# The one-loop Pauli form factor at arbitrary momentum transfer

## Statement

The units are $\hbar=c=1$ with $\alpha=e^2/4\pi$. The metric is $(+,-,-,-)$, $\sigma^{\mu\nu}=\tfrac{i}{2}[\gamma^\mu,\gamma^\nu]$, and $\hat k=\gamma^\mu k_\mu$. A point Dirac lepton of mass $m$ and charge $e$ is minimally coupled to the photon field, and its vertex is $-ie\Gamma^\mu$. The incoming momentum $p$ and the outgoing momentum $p'$ are on shell, with $q=p'-p$ and $P=p'+p$. Lorentz covariance, parity and current conservation leave two form factors. Between the spinors $\bar u(p')$ and $u(p)$,

$$\Gamma^\mu=F_1\gamma^\mu+F_2\,\frac{i\sigma^{\mu\nu}q_\nu}{2m}=(F_1+F_2)\,\gamma^\mu-F_2\,\frac{P^\mu}{2m},\tag{1}$$

where the second form follows from the Gordon identity. At tree level $F_1=1$ and $F_2=0$.

To first order in $\alpha$, at fixed $q^2\neq4m^2$, the Pauli form factor is

$$F_2(q^2)=\frac{\alpha}{2\pi}\int_0^1dx\,\frac{m^2}{m^2-x(1-x)q^2-i0}.\tag{2}$$

It is free of ultraviolet and infrared divergences. For spacelike momentum transfer,

$$F_2=\frac{\alpha}{2\pi}\,\frac{\theta}{\sinh\theta},\qquad q^2=-4m^2\sinh^2\frac{\theta}{2}.\tag{3}$$

Between $q^2=0$ and the pair threshold, $q^2=4m^2\sin^2(\varphi/2)$ with $0<\varphi<\pi$, the factor $\theta/\sinh\theta$ becomes $\varphi/\sin\varphi$. Above threshold, at $q^2=s>4m^2$, the form factor is complex:

$$F_2(s)=\frac{\alpha}{4\pi}\,\frac{1-\beta^2}{\beta}\,(-L+i\pi),\qquad\beta=\sqrt{1-\frac{4m^2}{s}},\qquad L=\ln\frac{1+\beta}{1-\beta}.\tag{4}$$

Here $\beta$ is the speed of either member of the pair in its centre-of-mass frame. With $Q^2=-q^2$, the limiting forms are

$$F_2\simeq\frac{\alpha}{2\pi}\left(1+\frac{q^2}{6m^2}\right)\quad(|q^2|\ll m^2),\qquad F_2\simeq\frac{\alpha}{\pi}\,\frac{m^2}{Q^2}\ln\frac{Q^2}{m^2}\quad(Q^2\gg m^2).\tag{5}$$

The value $F_2(0)=\alpha/2\pi$ is the anomalous magnetic moment $(g-2)/2$.

Equation (2) is proved twice below, first from the loop integral and then from unitarity and analyticity. Equations (3) to (5) follow by evaluating it.

## First derivation: the vertex loop with Feynman parameters

### The loop integral

We use the Feynman gauge. A photon mass $\lambda$ regulates small loop momenta, and continuation to $d$ dimensions regulates large ones, with the accompanying mass scale absorbed in $e^2$. The photon propagator is $-ig_{\nu\rho}/(k^2-\lambda^2+i0)$ and the lepton propagator is $i(\hat k+m)/(k^2-m^2+i0)$. A photon of momentum $k$ that joins the two lepton legs gives

$$\delta\Gamma^\mu=-ie^2\int\frac{d^dk}{(2\pi)^d}\,\frac{N^\mu}{D_0D_1D_2},\qquad N^\mu=\gamma^\nu(\hat p'-\hat k+m)\gamma^\mu(\hat p-\hat k+m)\gamma_\nu.\tag{6}$$

The denominators, each with $+i0$, are $D_0=k^2-\lambda^2$, $D_1=k^2-2k\cdot p'$ and $D_2=k^2-2k\cdot p$.

The self-energies of the external legs and the vertex counterterm multiply the tree vertex $\gamma^\mu$. Vacuum polarisation is counted with the photon propagator and is no part of $\Gamma^\mu$. By (1), $F_2$ is therefore $-2m$ times the coefficient of $P^\mu$ in (6), once the numerator has been reduced to the structures $\gamma^\mu$, $P^\mu$ and $q^\mu$. The sign $\doteq$ will denote equality between the spinors up to a multiple of $\gamma^\mu$.

### Combining the denominators

Give $D_1$ the weight $a$, $D_2$ the weight $b$ and $D_0$ the weight $1-w$, where $w=a+b$. Feynman's formula reads

$$\frac{1}{D_0D_1D_2}=2\int_{a,b\ge0,\;w\le1}\frac{da\,db}{(\ell^2-\Delta+i0)^3},\qquad\ell=k-K,\qquad K=ap'+bp.$$

Since $p^2=p'^2=m^2$ and $2p\cdot p'=2m^2-q^2$,

$$\Delta=K^2+(1-w)\lambda^2=w^2m^2-ab\,q^2+(1-w)\lambda^2.\tag{7}$$

Because $ab\le w^2/4$, $\Delta$ is positive for $q^2<4m^2$. We work in this range first.

### Reducing the numerator

The Dirac equation gives $\bar u(p')\gamma^\nu(\hat p'+m)=2p'^\nu\bar u(p')$ and $(\hat p+m)\gamma_\nu u(p)=2p_\nu u(p)$. With $\hat k\gamma^\mu\hat k=2k^\mu\hat k-k^2\gamma^\mu$ and $\gamma^\nu\gamma^\rho\gamma_\nu=(2-d)\gamma^\rho$, the numerator between the spinors becomes

$$N^\mu=4p\cdot p'\,\gamma^\mu-2\gamma^\mu\hat k\hat p'-2\hat p\hat k\gamma^\mu+(2-d)\left(2k^\mu\hat k-k^2\gamma^\mu\right).$$

Now put $k=\ell+K$. Terms odd in $\ell$ integrate to zero. In the quadratic term $\ell^\mu\ell^\nu$ may be replaced by $g^{\mu\nu}\ell^2/d$, which leaves $(d-2)^2\ell^2\gamma^\mu/d$. This term carries the ultraviolet divergence, since the terms without $\ell$ have integrands that fall as $\ell^{-6}$. It is a multiple of $\gamma^\mu$ and does not enter $F_2$.

In the remaining terms $k$ is replaced by $K$. Move $\hat p$ to the right and $\hat p'$ to the left, where each becomes $m$. This gives $\hat p\gamma^\mu\doteq2p^\mu$ and $\gamma^\mu\hat p'\doteq2p'^\mu$. Together with $\hat p\hat p'=2p\cdot p'-\hat p'\hat p$, these rules yield

$$\gamma^\mu\hat K\hat p'\doteq-2bm\,p'^\mu,\qquad\hat p\hat K\gamma^\mu\doteq-2am\,p^\mu,\qquad K^\mu\hat K\doteq wm\,K^\mu.$$

These terms multiply a convergent integral, so $d$ can be set to 4 in them. Inserting $p'=(P+q)/2$ and $p=(P-q)/2$,

$$N^\mu\doteq4m\,(bp'+ap-wK)^\mu=2m\,w(1-w)\,P^\mu+2m\,(b-a)(1+w)\,q^\mu.\tag{8}$$

The coefficient of $q^\mu$ is odd under $a\leftrightarrow b$, while $\Delta$ and the integration region are even. It integrates to zero, in agreement with current conservation.

### The momentum and parameter integrals

For $\Delta>0$ the Wick rotation $\ell^0=i\ell_E^0$ crosses no pole. The unit sphere in four dimensions has area $2\pi^2$, so

$$\int\frac{d^4\ell}{(2\pi)^4}\,\frac{1}{(\ell^2-\Delta+i0)^3}=-\frac{i\,2\pi^2}{(2\pi)^4}\int_0^\infty\frac{\ell_E^3\,d\ell_E}{(\ell_E^2+\Delta)^3}=-\frac{i}{32\pi^2\Delta}.$$

Collecting the factors from (1), (6) and (8),

$$F_2=(-2m)(-ie^2)\,2\int da\,db\;2m\,w(1-w)\,\frac{-i}{32\pi^2\Delta}=\frac{\alpha m^2}{\pi}\int da\,db\,\frac{w(1-w)}{\Delta}.$$

Substitute $a=wx$ and $b=w(1-x)$, with $da\,db=w\,dw\,dx$:

$$F_2=\frac{\alpha}{\pi}\int_0^1dx\int_0^1dw\,\frac{m^2w^2(1-w)}{w^2\left[m^2-x(1-x)q^2\right]+(1-w)\lambda^2}.\tag{9}$$

As $\lambda\to0$ the integrand increases towards a bounded function, because the factor $w^2$ cancels. By monotone convergence the limit may be taken under the integral, and $F_2$ has no infrared divergence. The $w$ integral is then $\int_0^1(1-w)\,dw=1/2$, which gives (2) for $q^2<4m^2$. The propagators prescribe $\Delta\to\Delta-i0$, and this extends the result to $q^2>4m^2$ with the $-i0$ written in (2). ∎

## Second derivation: unitarity and a dispersion relation

This route obtains $\operatorname{Im}F_2$ from the rescattering of a real pair and rebuilds the function from its discontinuity. It takes the definition (1) and tree amplitudes as its input.

### The pair current in two-component form

A virtual photon of mass $\sqrt s$ creates a lepton with momentum $p_1=(E,\kappa\mathbf n)$ and an antilepton with momentum $p_2=(E,-\kappa\mathbf n)$. Here $\mathbf n$ is a unit vector, $E=\sqrt s/2$ and $\kappa=\beta E$, so that $E^2=m^2+\kappa^2$. Crossing sets $p'=p_1$ and $p=-p_2$ in (1), whence $q^2=s$ and $P=(0,2\kappa\mathbf n)$. In the Dirac representation, with unit two-component spinors $\xi,\eta$ and $\sigma_n=\boldsymbol\sigma\cdot\mathbf n$,

$$u(p_1)=\begin{pmatrix}\sqrt{E+m}\;\xi\\ \sqrt{E-m}\;\sigma_n\xi\end{pmatrix},\qquad v(p_2)=\begin{pmatrix}-\sqrt{E-m}\;\sigma_n\eta\\ \sqrt{E+m}\;\eta\end{pmatrix}.$$

Multiplication gives $\bar u\gamma^0v=0$, $\bar uv=-2\kappa\,\xi^\dagger\sigma_n\eta$ and

$$\bar u\boldsymbol\gamma v=\xi^\dagger\left[2E(\boldsymbol\sigma-\mathbf n\sigma_n)+2m\,\mathbf n\sigma_n\right]\eta.$$

For a real photon polarisation vector $\boldsymbol\epsilon$, write $\boldsymbol\epsilon\cdot\bar u\boldsymbol\Gamma v=\xi^\dagger X\eta$. Then

$$X=2E\,G_M\left[\boldsymbol\epsilon\cdot\boldsymbol\sigma-(\boldsymbol\epsilon\cdot\mathbf n)\sigma_n\right]+2m\,G_E\,(\boldsymbol\epsilon\cdot\mathbf n)\sigma_n,\tag{10}$$

$$G_M=F_1+F_2,\qquad G_E=F_1+\frac{s}{4m^2}F_2,\qquad G_E-G_M=\frac{\kappa^2}{m^2}F_2.\tag{11}$$

Thus $G_M$ is the amplitude for polarisation transverse to the pair axis and $G_E$ the amplitude for polarisation along it. Both equal 1 at tree level, and $F_2$ measures their difference.

### The unitarity relation

Write $S=1+iT$, with $T$ equal to $(2\pi)^4\delta^4(p_f-p_i)$ times the amplitude $\mathcal M$. The current is Hermitian, so the form factors are real below threshold. The absorptive part $\operatorname{Abs}X$ is then (10) with $G_E$ and $G_M$ replaced by their imaginary parts. At order $\alpha$ the unitarity sum runs over pair states, with tree amplitudes for both production and rescattering. For an intermediate pair with momenta $k_{1,2}=(E,\pm\kappa\mathbf n')$ and spinors $\xi',\eta'$,

$$2\,\xi^\dagger(\operatorname{Abs}X)\,\eta=\frac{\beta}{32\pi^2}\int d\Omega'\sum_{\xi',\eta'}\mathcal M\;\xi'^\dagger X_0(\mathbf n')\,\eta'.\tag{12}$$

Here $\beta\,d\Omega'/32\pi^2$ is the two-body phase space and $X_0$ is (10) with $G_E=G_M=1$.

Rescattering by annihilation into one photon gives a term proportional to $\bar u\boldsymbol\gamma v$. This is the vacuum polarisation, which would shift $G_E$ and $G_M$ equally and drops out of (11). There remains the exchange of a photon. With $\chi$ the angle between $\mathbf n$ and $\mathbf n'$, and $z=\cos\chi$,

$$\mathcal M=\frac{e^2\,[\bar u(p_1)\gamma^\mu u(k_1)]\,[\bar v(k_2)\gamma_\mu v(p_2)]}{2\kappa^2(1-z)+\lambda^2}.\tag{13}$$

The sign is that of attraction between opposite charges, for which the forward Born amplitude is positive. The photon mass $\lambda$ regulates the forward direction.

### The spin sum

Write $\bar u(p_1)\gamma^\mu u(k_1)=\xi^\dagger A^\mu\xi'$ and $\bar v(k_2)\gamma^\mu v(p_2)=\eta'^\dagger B^\mu\eta$. The explicit spinors give

$$A^0=(E+m)+(E-m)\,\sigma_n\sigma_{n'},\qquad A^j=\kappa\,(\sigma_j\sigma_{n'}+\sigma_n\sigma_j),$$

together with $B^0=A^{0\dagger}$ and $B^j=-A^{j\dagger}$. The last minus sign cancels that of the metric. The spin sum in (12) therefore produces the matrix $\sum_{\mu=0}^3A^\mu X_0A^{\mu\dagger}$, with four plus signs.

Choose $\mathbf n$ along axis 3 and $\mathbf n'=(\sin\chi,0,\cos\chi)$. With $C=\cos(\chi/2)$ and $S=\sin(\chi/2)$, the rotation $R=C-iS\sigma_2$ satisfies $\sigma_{n'}=R\sigma_3R^\dagger$. The tree matrix is $X_0(\mathbf n')=RYR^\dagger$, where

$$Y=2E\,(\epsilon_1z-\epsilon_3\sin\chi)\,\sigma_1+2E\,\epsilon_2\,\sigma_2+2m\,(\epsilon_1\sin\chi+\epsilon_3z)\,\sigma_3.$$

Using $\sigma_3R\sigma_3=R^\dagger$, the four matrices $H^\mu=A^\mu R$ are

$$H^0=2(EC-imS\sigma_2),\qquad H^1=2\kappa S,\qquad H^2=-2i\kappa S\sigma_3,\qquad H^3=2\kappa C.$$

The spin sum is the linear map $\mathcal T[Y]=\sum_\mu H^\mu YH^{\mu\dagger}$. Its action on the Pauli matrices is

$$\begin{aligned}\mathcal T[\sigma_1]&=4(E^2z+\kappa^2)\,\sigma_1-4Em\sin\chi\;\sigma_3,\\ \mathcal T[\sigma_2]&=4(E^2+\kappa^2z)\,\sigma_2,\\ \mathcal T[\sigma_3]&=4(m^2z+2\kappa^2)\,\sigma_3+4Em\sin\chi\;\sigma_1.\end{aligned}$$

Let $t_{ij}$ be the coefficient of $\sigma_i$ in $\mathcal T[Y]$ when $\boldsymbol\epsilon$ lies along axis $j$. The diagonal entries are

$$\begin{aligned}t_{11}&=8E\left[z(E^2z+\kappa^2)+m^2(1-z^2)\right],\\ t_{22}&=8E\,(E^2+\kappa^2z),\\ t_{33}&=8m\left[E^2(1-z^2)+z(m^2z+2\kappa^2)\right].\end{aligned}$$

Averaging over the azimuth of $\mathbf n'$ keeps $t_{33}$, replaces $t_{11}$ and $t_{22}$ by their mean, and removes $t_{13}$ and $t_{31}$. The other entries vanish. The result has the form (10), and comparison of coefficients in (12) gives

$$\operatorname{Im}G_{E,M}=\frac{\alpha\beta}{8}\int_{-1}^1dz\,\frac{W_{E,M}(z)}{2\kappa^2(1-z)+\lambda^2},\tag{14}$$

$$W_E=\frac{t_{33}}{2m}=4\left[E^2+\kappa^2(2z-z^2)\right],\qquad W_M=\frac{t_{11}+t_{22}}{4E}=2\left[E^2+m^2+\kappa^2(2z+z^2)\right].$$

### The imaginary part

In the forward direction both kernels equal $4(E^2+\kappa^2)$. The two integrals (14) thus diverge as $\lambda\to0$ with the same logarithm. In their difference,

$$W_E-W_M=2\kappa^2(1-z)(1+3z),$$

the factor $1-z$ cancels the forward pole. The integrand of the difference is bounded by $|1+3z|$ for every $\lambda$, so the limit may be taken under the integral:

$$\operatorname{Im}(G_E-G_M)=\frac{\alpha\beta}{8}\int_{-1}^1(1+3z)\,dz=\frac{\alpha\beta}{4}.$$

With (11) and $m^2/\kappa^2=(1-\beta^2)/\beta^2$,

$$\operatorname{Im}F_2(s)=\frac{\alpha}{4}\,\frac{1-\beta^2}{\beta}=\frac{\alpha m^2}{\sqrt{s(s-4m^2)}}.\tag{15}$$

### Rebuilding the function

We take three premises about $F_2$ at this order. It is analytic in the $q^2$ plane cut along $q^2\ge4m^2$, with the physical value on the upper edge. It tends to zero uniformly as $|q^2|\to\infty$. At threshold, $(q^2-4m^2)F_2\to0$.

Apply Cauchy's theorem on a contour that runs along both edges of the cut. The large circle contributes nothing by the second premise, and the small circle around threshold contributes nothing by the third. By Schwarz reflection the discontinuity is $2i\operatorname{Im}F_2$, so

$$F_2(q^2)=\frac1\pi\int_{4m^2}^\infty ds'\,\frac{\operatorname{Im}F_2(s')}{s'-q^2-i0}.\tag{16}$$

Use the speed $r$ of the intermediate pair as the variable: $s'=4m^2/(1-r^2)$ and $ds'=2rs'\,dr/(1-r^2)$. Equation (15) gives $\operatorname{Im}F_2\,ds'=\tfrac12\alpha s'\,dr$, and hence

$$F_2(q^2)=\frac{\alpha}{2\pi}\int_0^1\frac{dr}{1-(1-r^2)\,q^2/4m^2-i0}.\tag{17}$$

The integrand is even in $r$. The substitution $r=2x-1$, for which $1-r^2=4x(1-x)$, turns (17) into (2). ∎

## Closed forms and limits

**Below threshold.** For $q^2=-4m^2\sinh^2(\theta/2)$ the integral in (17) is

$$\int_0^1\frac{dr}{\cosh^2(\theta/2)-r^2\sinh^2(\theta/2)}=\frac{\operatorname{artanh}[\tanh(\theta/2)]}{\sinh(\theta/2)\cosh(\theta/2)}=\frac{\theta}{\sinh\theta},$$

which proves (3). The strip $|\operatorname{Im}\theta|<\pi$ covers the cut $q^2$ plane, and $\theta=i\varphi$ gives the form $\varphi/\sin\varphi$.

**Above threshold.** For $q^2=s>4m^2$ the denominator in (17) is $(r^2-\beta^2)/(1-\beta^2)-i0$. Splitting the integral into a principal value and a pole term,

$$\int_0^1\frac{dr}{r^2-\beta^2-i0}=\frac{1}{2\beta}\ln\frac{1-\beta}{1+\beta}+\frac{i\pi}{2\beta},$$

which proves (4). The same value follows from (3) at $\theta=L-i\pi$, since $\sinh L=2\beta/(1-\beta^2)$. As $L>0$, the real part is negative and the imaginary part positive along the whole cut. For $\beta\to0$ we have $L\simeq2\beta$, so the real part tends to $-\alpha/2\pi$ and the imaginary part grows as $\alpha/4\beta$.

**Small momentum transfer.** For $|q^2|<4m^2$ the integrand of (2) is a uniformly convergent geometric series. Integrating term by term with Euler's beta integral,

$$F_2=\frac{\alpha}{2\pi}\sum_{n=0}^\infty\frac{(n!)^2}{(2n+1)!}\left(\frac{q^2}{m^2}\right)^n=\frac{\alpha}{2\pi}\left(1+\frac{q^2}{6m^2}+\frac{q^4}{30m^4}+\dots\right).$$

**Large momentum transfer.** In (3), $2\cosh\theta=2+Q^2/m^2$. For $Q^2\gg m^2$ this gives $\theta\simeq\ln(Q^2/m^2)$ and $\sinh\theta\simeq Q^2/2m^2$, which completes the proof of (5). On the timelike side $L\simeq\ln(s/m^2)$ for $s\gg m^2$, and (4) becomes

$$F_2\simeq-\frac{\alpha}{\pi}\,\frac{m^2}{s}\left(\ln\frac{s}{m^2}-i\pi\right).$$

## What each route assumes

**Both routes** treat a point Dirac lepton of nonzero mass that interacts with the photon field. Both leptons are on shell, and the expansion is taken to first order in $\alpha$ at fixed $q^2\ne4m^2$. Both use the decomposition (1). Both introduce a photon mass and remove it after $F_2$ has been separated from $F_1$.

**The Feynman-parameter route** assumes the off-shell Feynman rules of the minimally coupled theory, including the $i0$ of the propagators. It needs an ultraviolet regulator that allows the shift $k=\ell+K$ and symmetric integration, and dimensional regularisation has both properties. No renormalisation condition is imposed on $F_2$, because the divergence and its counterterm multiply $\gamma^\mu$.

The choice of Feynman gauge is no restriction within the covariant gauges. A term proportional to $k_\nu k_\rho$ in the photon propagator puts $\hat k$ at both ends of the loop. The Dirac equation gives

$$\bar u(p')\,\hat k\,(\hat p'-\hat k-m)^{-1}=-\bar u(p'),\qquad(\hat p-\hat k-m)^{-1}\,\hat k\,u(p)=-u(p),$$

so such a term adds a multiple of $\gamma^\mu$ and leaves $F_2$ unchanged. This route makes no assumption about analyticity or about the behaviour at large $q^2$, both of which are read off from (2).

**The dispersive route** assumes unitarity, a Hermitian current, crossing and the on-shell tree amplitudes. It needs no ultraviolet regulator, since the angular integral has a finite range and (16) converges. In exchange it needs the three premises stated before (16). The last two do not follow from unitarity, because adding

$$c_0+\frac{c_1}{q^2-4m^2}$$

to $F_2$, with real constants $c_0$ and $c_1$, leaves (15) unchanged.

The constant $c_0$ is what a Pauli coupling of order $\alpha$ in the Lagrangian would contribute. The premise that $F_2$ vanishes at infinity thus does the work that minimal coupling does in the first route. By (11), the constant $c_1$ would make $G_E-G_M$ equal to $c_1/4m^2$ at threshold. The third premise therefore states that $G_E-G_M$ vanishes there, so that (10) does not depend on the direction $\mathbf n$ of a pair at rest.

**Each route confirms the other.** The function (2) from the first route is analytic in the cut plane. By (3) it falls as $\ln|q^2|/|q^2|$ at infinity and grows as $|q^2-4m^2|^{-1/2}$ at threshold, so it satisfies the three premises of the second. Conversely, the imaginary part of (4) equals (15), so the loop (6) obeys unitarity in the Pauli channel. The Feynman parameter corresponds to the speed of the intermediate pair through $r=|2x-1|$.

## Tau pair production at 10.58 GeV

We model the tau as a point lepton with an assumed mass of 1.78 GeV and take $\sqrt s$ equal to 10.58 GeV. The numbers below are those of this model. Equations (3) and (4) give:

| Quantity | Value |
|---|---|
| Speed $\beta$ | 0.9417 |
| Logarithm $L$ | 3.506 |
| $\operatorname{Re}F_2(s)$ | −2.45 × 10⁻⁴ |
| $\operatorname{Im}F_2(s)$ | 2.19 × 10⁻⁴ |
| Spacelike value $F_2(-s)$ | 2.26 × 10⁻⁴ |
| Static value $F_2(0)$ | 0.00116 |

The modulus of $F_2(s)$ is 0.283 times the static value, and its real part has the opposite sign. The ratio of the imaginary to the real part is $-\pi/L$, which equals −0.896.

The energy $\sqrt s$ is varied in the figure at a fixed mass of 1.78 GeV, and $-\operatorname{Re}F_2(s)$, $\operatorname{Im}F_2(s)$ and the spacelike value $F_2(-s)$ are plotted in units of $F_2(0)$. Towards the threshold at 3.56 GeV the imaginary part grows as $1/\beta$, while $-\operatorname{Re}F_2$ tends to the static value. The two curves cross where $L=\pi$, at 8.93 GeV, and at higher energies $-\operatorname{Re}F_2(s)$ approaches the spacelike curve, both falling as $\ln(s/m^2)/s$.

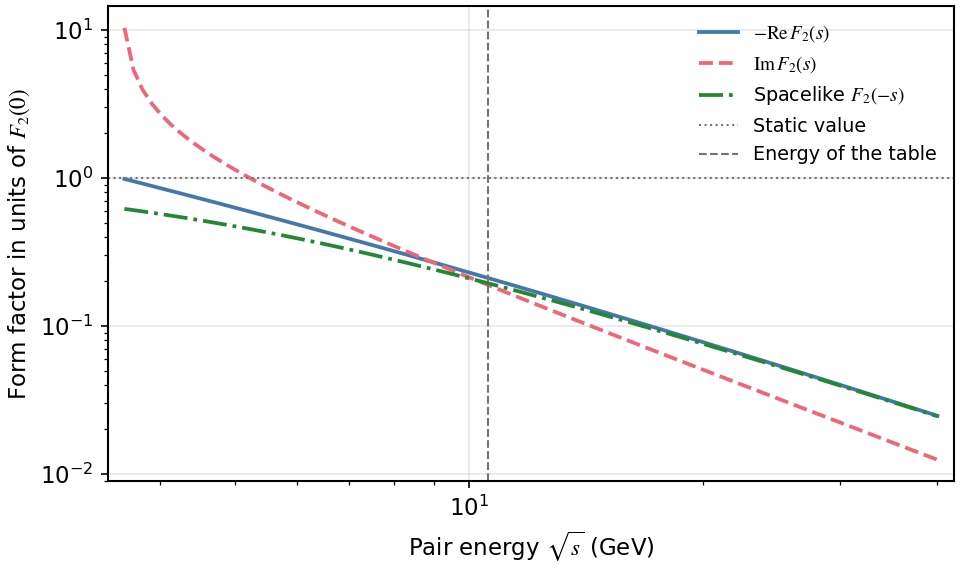

The two parts enter different properties of the pair. To first order in $\alpha$, $F_1$ cancels from the ratio $\zeta=G_E/G_M$, and (4) and (11) give

$$\zeta=1+\frac{\kappa^2}{m^2}F_2=1+\frac{\alpha\beta}{4\pi}(-L+i\pi).\tag{18}$$

Consider the two-body final state reached when unpolarised, massless electrons and positrons annihilate into one virtual photon, with the beam current taken at tree level. By (10) with zero mass, that current is transverse to the beam. The spin average weights its two transverse directions equally and without interference.

Keep $\mathbf n$ along axis 3 and let the beam direction be $\mathbf n_0=(\sin\Theta,0,\cos\Theta)$. The two polarisation vectors are $(0,1,0)$ and $(\cos\Theta,0,-\sin\Theta)$. Summed over the antilepton spin, the spin density matrix of the lepton is proportional to

$$\sum_{\boldsymbol\epsilon}XX^\dagger=4E^2|G_M|^2\left[1+\cos^2\Theta+(1-\beta^2)|\zeta|^2\sin^2\Theta+\sqrt{1-\beta^2}\,\sin2\Theta\;\operatorname{Im}\zeta\;\sigma_2\right].\tag{19}$$

The trace of (19) gives the angular distribution. The real part of $F_2$ changes the weight of its $\sin^2\Theta$ term, relative to the $1+\cos^2\Theta$ term, by the fraction $|\zeta|^2-1=-\alpha\beta L/2\pi$. In the model this is −0.00383.

The imaginary part of $F_2$ gives $G_E$ a phase $\alpha\beta/4$ relative to $G_M$, here 0.00172 rad. By the $\sigma_2$ term of (19), this phase polarises the lepton along the normal $\mathbf n\times\mathbf n_0$ to the production plane. To first order in $\alpha$ the polarisation is

$$\mathcal P=\frac{\alpha\beta}{4}\,\frac{\sqrt{1-\beta^2}\,\sin2\Theta}{1+\cos^2\Theta+(1-\beta^2)\sin^2\Theta},$$

which for the model at $\Theta=\pi/4$ equals 3.71 × 10⁻⁴.